# How does the separation stress of a laser-modified sapphire wafer respond to layer pitch, layer height and thickness?

I have a model sapphire wafer, 150 µm thick, with five internal modified layers stacked under each street. Each layer acts as a vertical crack 15 µm high, and the centre-to-centre pitch is 30 µm. I assume a fracture toughness of 2 MPa m$^{1/2}$ and pull the wafer apart across the street. What happens to the separation stress if I change one thing at a time:

1. pitch down to 25 µm (six layers);
2. crack height up to 18 µm;
3. pitch up to 50 µm (three layers);
4. the whole pattern shrunk to half size (ten layers);
5. wafer thickness up to 300 µm, with the same pattern continued (ten layers)?

Does adding layers lower the stress in every case?

## Answer

No. Changes 1 and 2 lower the stress, 3 and 4 raise it, and 5 leaves it unchanged. Changes 1, 4 and 5 all add layers, yet they give three different signs. What matters is the crack height and the pitch, through one formula.

### The formula and its premises

Let each crack have height $2c$ and let the pitch be $p>2c$. The cracks are coplanar, free of traction and long along the street, so the problem is one of plane strain. The material is linear elastic and isotropic, with constant toughness $K_c$ and no residual stress. The finite stack is replaced by an endless periodic one: the wafer faces become symmetry planes midway between cracks, where the shear stress vanishes but the normal stress is not set to zero.

Take $s$ through the thickness, with $s=0$ at the centre of a crack, and $y$ across the street. With $z=s+iy$ and $x=\pi c/p$, use the Westergaard function

$$Z(z)=\frac{\sigma}{\sqrt{1-\sin^2x/\sin^2(\pi z/p)}},$$

with the principal square root. On the plane $y=0$ the opening stress is $\operatorname{Re}Z$ and the shear stress is zero. On the cracks $Z$ is imaginary, so their faces carry no traction. Along each face $Z$ is odd about the crack centre, so the opening closes at both tips. Far from the plane $Z\to\sigma$. This describes equal remote tension along $s$ and $y$; subtracting the uniform tension along $s$, which is parallel to the cracks, leaves the opening stress unchanged.

At a small distance $r$ beyond a tip,

$$\sin^2\!\left(x+\frac{\pi r}{p}\right)-\sin^2x\simeq\frac{\pi r}{p}\sin 2x .$$

The opening stress there is therefore $\sigma\sqrt{p\tan x/(2\pi r)}$. Multiplying by $\sqrt{2\pi r}$ gives the stress intensity factor

$$K=\sigma\sqrt{p\tan(\pi c/p)} .$$

Setting $K=K_c$ gives

$$\boxed{\sigma_c=\frac{K_c}{\sqrt{p\tan(\pi c/p)}}}$$

At fixed $\sigma$, $K$ rises with $c$. Once all the tips start to advance together, a held tension therefore drives them on until the cracks link up.

Two limits frame the answer. For $p\gg c$, $\tan x\to x$ and $\sigma_c\to K_c/\sqrt{\pi c}$, the isolated-crack value. Since $\tan x>x$ for $0<x<\pi/2$, the stack separates below that value. As $2c\to p$, the tangent diverges and $\sigma_c\to0$.

### Prediction by reasoning

The uncracked ligaments carry the whole load, so their mean stress is $\sigma p/(p-2c)$. Making the ligaments a smaller fraction of the plane concentrates the load near the tips. To put sizes on this, differentiate the logarithm of the formula:

$$\left.\frac{\partial\ln\sigma_c}{\partial\ln c}\right|_p=-m,\qquad
\left.\frac{\partial\ln\sigma_c}{\partial\ln p}\right|_c=m-\frac12,\qquad m=\frac{x}{\sin2x}.$$

In your wafer half the plane is cracked, so $x=\pi/4$ and $m=\pi/4$. A small relative increase in height thus lowers the stress by 0.785 times that increase. A small relative increase in pitch raises it by 0.285 times that increase. The stress is more sensitive to height than to pitch.

For larger changes, $m$ itself moves. With $u=2x$, the sign of $dm/dx$ is that of $\sin u-u\cos u$. This expression starts at zero and has derivative $u\sin u>0$ for $0<u<\pi$, so $m$ grows with $x$.

1. **Closer layers.** The stress falls. Holding $m$ at its starting value gives a factor 0.949. Since $m$ grows on the way, the true fall is larger.
2. **Taller cracks.** The stress falls. The same estimate gives a factor 0.867, and again the true fall is larger.
3. **Wider spacing.** The stress rises, but it cannot pass the isolated-crack value, which is 1.13 times the starting stress. The constant-$m$ estimate, 1.16, breaks this ceiling and must be rejected: $m$ falls towards $1/2$ as the cracks move apart, so the sensitivity to pitch fades.
4. **Half-size pattern.** The ratio $c/p$ stays fixed, and so does the mean ligament stress. But $K$ scales as stress times the square root of length. Halving every length in the pattern therefore requires $\sqrt2$ times the stress.
5. **Thicker wafer.** Neither $c$ nor $p$ changes, so the stress stays the same. The force per length of street is $\sigma_c$ times the thickness, so it doubles.

### Calculation

At the start $\tan(\pi/4)=1$, and the formula reduces to $\sigma_c=K_c/\sqrt p$, which gives 365 MPa. Putting each changed value into the full formula gives:

| Case | $\sigma_c$ (MPa) | Ratio to start | Force per street length (N/mm) |
|---|---:|---:|---:|
| Start | 365 | 1 | 54.8 |
| 1. Pitch 25 µm | 341 | 0.934 | 51.1 |
| 2. Height 18 µm | 311 | 0.852 | 46.7 |
| 3. Pitch 50 µm | 396 | 1.09 | 59.4 |
| 4. Half-size pattern | 516 | 1.41 | 77.5 |
| 5. Thickness 300 µm | 365 | 1 | 110 |

The stresses belong to the model with its assumed toughness. The ratios do not depend on that toughness, because $K_c$ cancels.

The plot below shows $\sigma_c$ against pitch for crack heights of 15 µm and 18 µm, with the toughness held at 2 MPa m$^{1/2}$; the points mark the start and cases 1 to 3. Each curve falls steeply as the pitch closes in on the crack height. At wide pitch the curve for 15 µm flattens towards its isolated-crack value of 412 MPa.

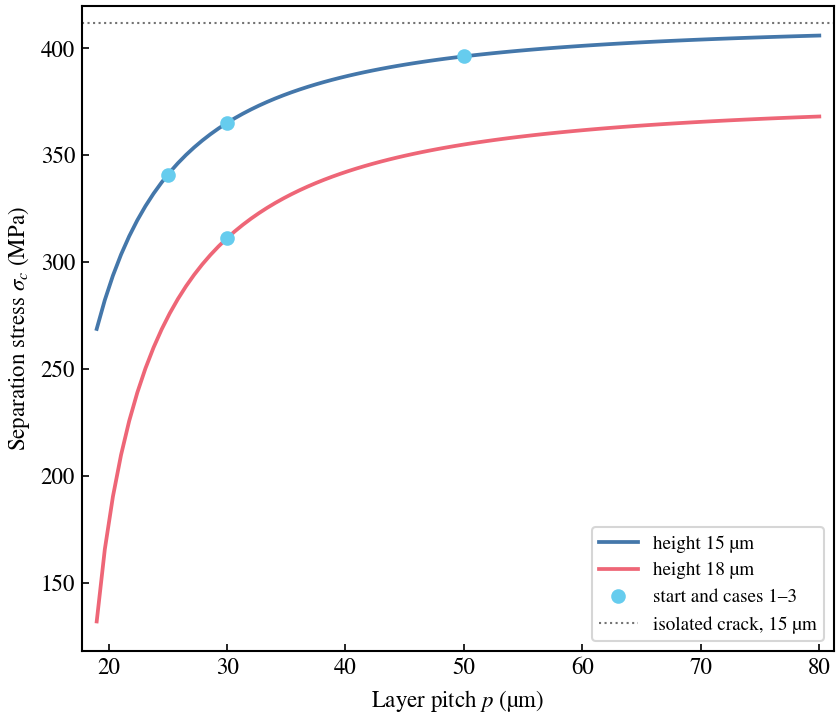

All the predicted signs hold. Closer layers lower the stress by 6.63 %, and taller cracks lower it by 14.8 %. Both falls exceed their constant-$m$ estimates. Wider spacing raises the stress by 8.52 %, below the ceiling of 12.8 %.

Cases 1 and 2 also separate two effects. In both, three fifths of the plane is cracked, so $\tan x$ and the mean ligament stress per applied stress are equal. Yet case 1 needs 1.10 times the stress of case 2. This factor is the square root of the inverse pitch ratio: the pattern with the smaller pitch has the smaller cracks.

So an added layer lowers the separation stress when it brings cracks of unchanged height closer together. If the added layers come with proportionally smaller cracks, the stress rises. If they merely continue the pattern through a thicker wafer, the stress stays put and the required force grows with the thickness.